Dear colleague,

The half-perveance rule is the first order of an expansion in meniscus curvature. Here are its derivation and limits.

**Scaling.** Cold, nonrelativistic ions (charge $q$, mass $M$, current $I$) leave a zero-field spherical meniscus of aperture radius $a$ and curvature radius $R$, positive when concave. They flow radially across a gap $d$ at voltage $V$, pass a thin exit lens unclipped, and enter a field-free region. The six quantities $I,V,q/M,\varepsilon_0,a,d$ involve four independent dimensions, leaving two groups:

$$S=\frac ad,\qquad p=\frac{P}{P_0},\qquad\text{where}\quad P=\frac{I}{V^{3/2}},\quad P_0=\frac{4\pi\varepsilon_0}{9}\sqrt{\frac{2q}{M}}\,S^2.$$

With $x=d/R$, I take paraxial rays: $S\ll1$ and $S|x|\ll1$. The edge-ray angle $\theta$ is positive outward.

**Solution.** At distance $r$ from the centre of curvature, put $\gamma=\ln(r/|R|)$. Write the potential drop $\phi$ as $\phi^{3/2}=9I\alpha^2/(4\varepsilon_0\Omega\sqrt{2q/M})$, with solid angle $\Omega=\pi S^2x^2$. Poisson's equation becomes, with primes for $d/d\gamma$,

$$3\alpha(\alpha''+\alpha')+\alpha'^2=1,$$

$$\alpha=\gamma-\tfrac{3}{10}\gamma^2+\tfrac{3}{40}\gamma^3-\tfrac{63}{4400}\gamma^4+\tfrac{13311}{6160000}\gamma^5+\dots$$

At the exit, $\gamma=\ln(1-x)$, the beam radius is $b=a(1-x)$, and the field is $E=-\tfrac{4}{3}\,x\alpha' V/[d(1-x)\alpha]$. As $E$ terminates, the radial field $-(b/2)\,\partial_zE_z$ deflects the edge ray by $\tfrac{1}{4}\,bE/V$. Adding the incoming slope $-Sx$ gives

$$p=\frac{x^2}{\alpha^2},\qquad \theta=-Sx\left(1+\frac{\alpha'}{3\alpha}\right).$$

**Weak curvature.** Expanding,

$$p=1-\tfrac85x+\tfrac{151}{300}x^2+\dots,\qquad \frac{1}{4}\,\frac{bE}{V}=\frac S3\left(1-\tfrac15x-\tfrac{7}{300}x^2+\dots\right).$$

Eliminating $x$,

$$\boxed{\theta=\frac{a}{3d}\left[2p-1-\tfrac{103}{256}(1-p)^2+\dots\right]}$$

To first order the beam is parallel at $P=P_0/2$. That zero lies at $x=5/16$, which no choice of $S$ makes smaller. The quadratic term moves it to $p$ = 0.542. Solving $\alpha'=-3\alpha$ with the five-term series puts the crossover from convergence to divergence at $x_*$ = 0.312, $p_*$ = 0.552. The matched current scales as $S^2V^{3/2}M^{-1/2}$.

**Strong curvature.** At fixed current $p\propto V^{-3/2}$, so high voltage means $p\to0$ and $x\to1$. The charge in the gap stays finite, so Gauss's law gives $\phi=A/r+B+\dots$ near the centre, with constants $A$ and $B$. Hence $\alpha'/\alpha\to-3/4$ and

$$p\propto(1-x)^{3/2},\qquad \theta=-\tfrac34S\,[1+O(1-x)].$$

The lens cancels a quarter of the convergence.

Low voltage means $p\gg1$ and a convex meniscus. For $\gamma\gg1$, still with $S|x|\ll1$, the dominant balance is $3\alpha\alpha'\simeq1$. Then $\alpha^2\simeq2\gamma/3$ and

$$p\simeq\frac{3x^2}{2\gamma},\qquad \theta\simeq S|x|\left(1+\frac{1}{6\gamma}\right).$$

The meniscus sets the divergence, and the lens adds a logarithmic correction.

**Temperature and aspect ratio.** Treat an ion temperature $T$ as a perturbation, with $k_BT\ll qV$ and thermal displacements small compared with the beam radius. Linear optics conserves the normalised (position–momentum) emittance. At the match, $p=p_*$, the ordered motion is parallel and the beam radius is $a(1-x_*)$, so there the rms thermal angle in one transverse plane is

$$\theta_T=\frac{1}{1-x_*}\sqrt{\frac{k_BT}{2qV}}.$$

The ordered motion of a uniform round beam contributes an rms angle $|\theta|/2$. Linearising about the match, temperature dominates for

$$|p-p_*|<\Delta p=\frac{2\theta_T}{d\theta/dp}\propto\frac1S\sqrt{\frac{k_BT}{qV}}.$$

**Your As⁺ beam.** Take $M$ = 74.92 amu, $a$ = 1.5 mm, $d$ = 8 mm, $V$ = 30 kV and an assumed $k_BT$ = 0.2 eV. The model gives:

| Quantity | Value |
|---|---|
| $S$ | 0.1875 |
| $P_0$ | 6.98 × 10⁻¹⁰ A V$^{-3/2}$ |
| $\theta$ at $p=1$ | 0.0625 rad |
| Current at $p=1/2$ | 1.81 mA |
| $\theta$ at $p=1/2$, five-term series | −0.0084 rad |
| Matched current | 2.00 mA |
| $\theta_T$ at the match | 0.0027 rad |
| $\Delta p$ | 0.033 |

Since $p_*-1/2$ = 0.052 exceeds $\Delta p$, the half-perveance setting leaves this model beam converging, with an ordered rms angle larger than $\theta_T$. Raising the current to 2.00 mA makes it parallel.

The edge-ray angle $\theta$ of your beam, with $S$ = 0.1875, is plotted against $p$ for the five-term series and for the boxed expansion to first and second order. The first-order line crosses zero at $p=1/2$ and the series only at $p_*$ = 0.552; the quadratic term recovers most of that shift. Near the match, temperature dominates between the horizontal lines at $\pm2\theta_T$, drawn for $k_BT$ = 0.2 eV and $V$ = 30 kV, and at $p=1/2$ the series lies below this band.

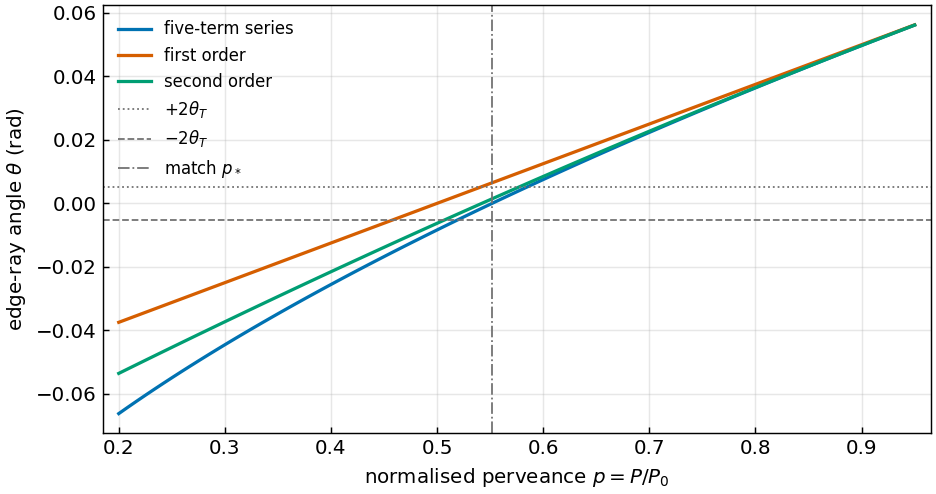

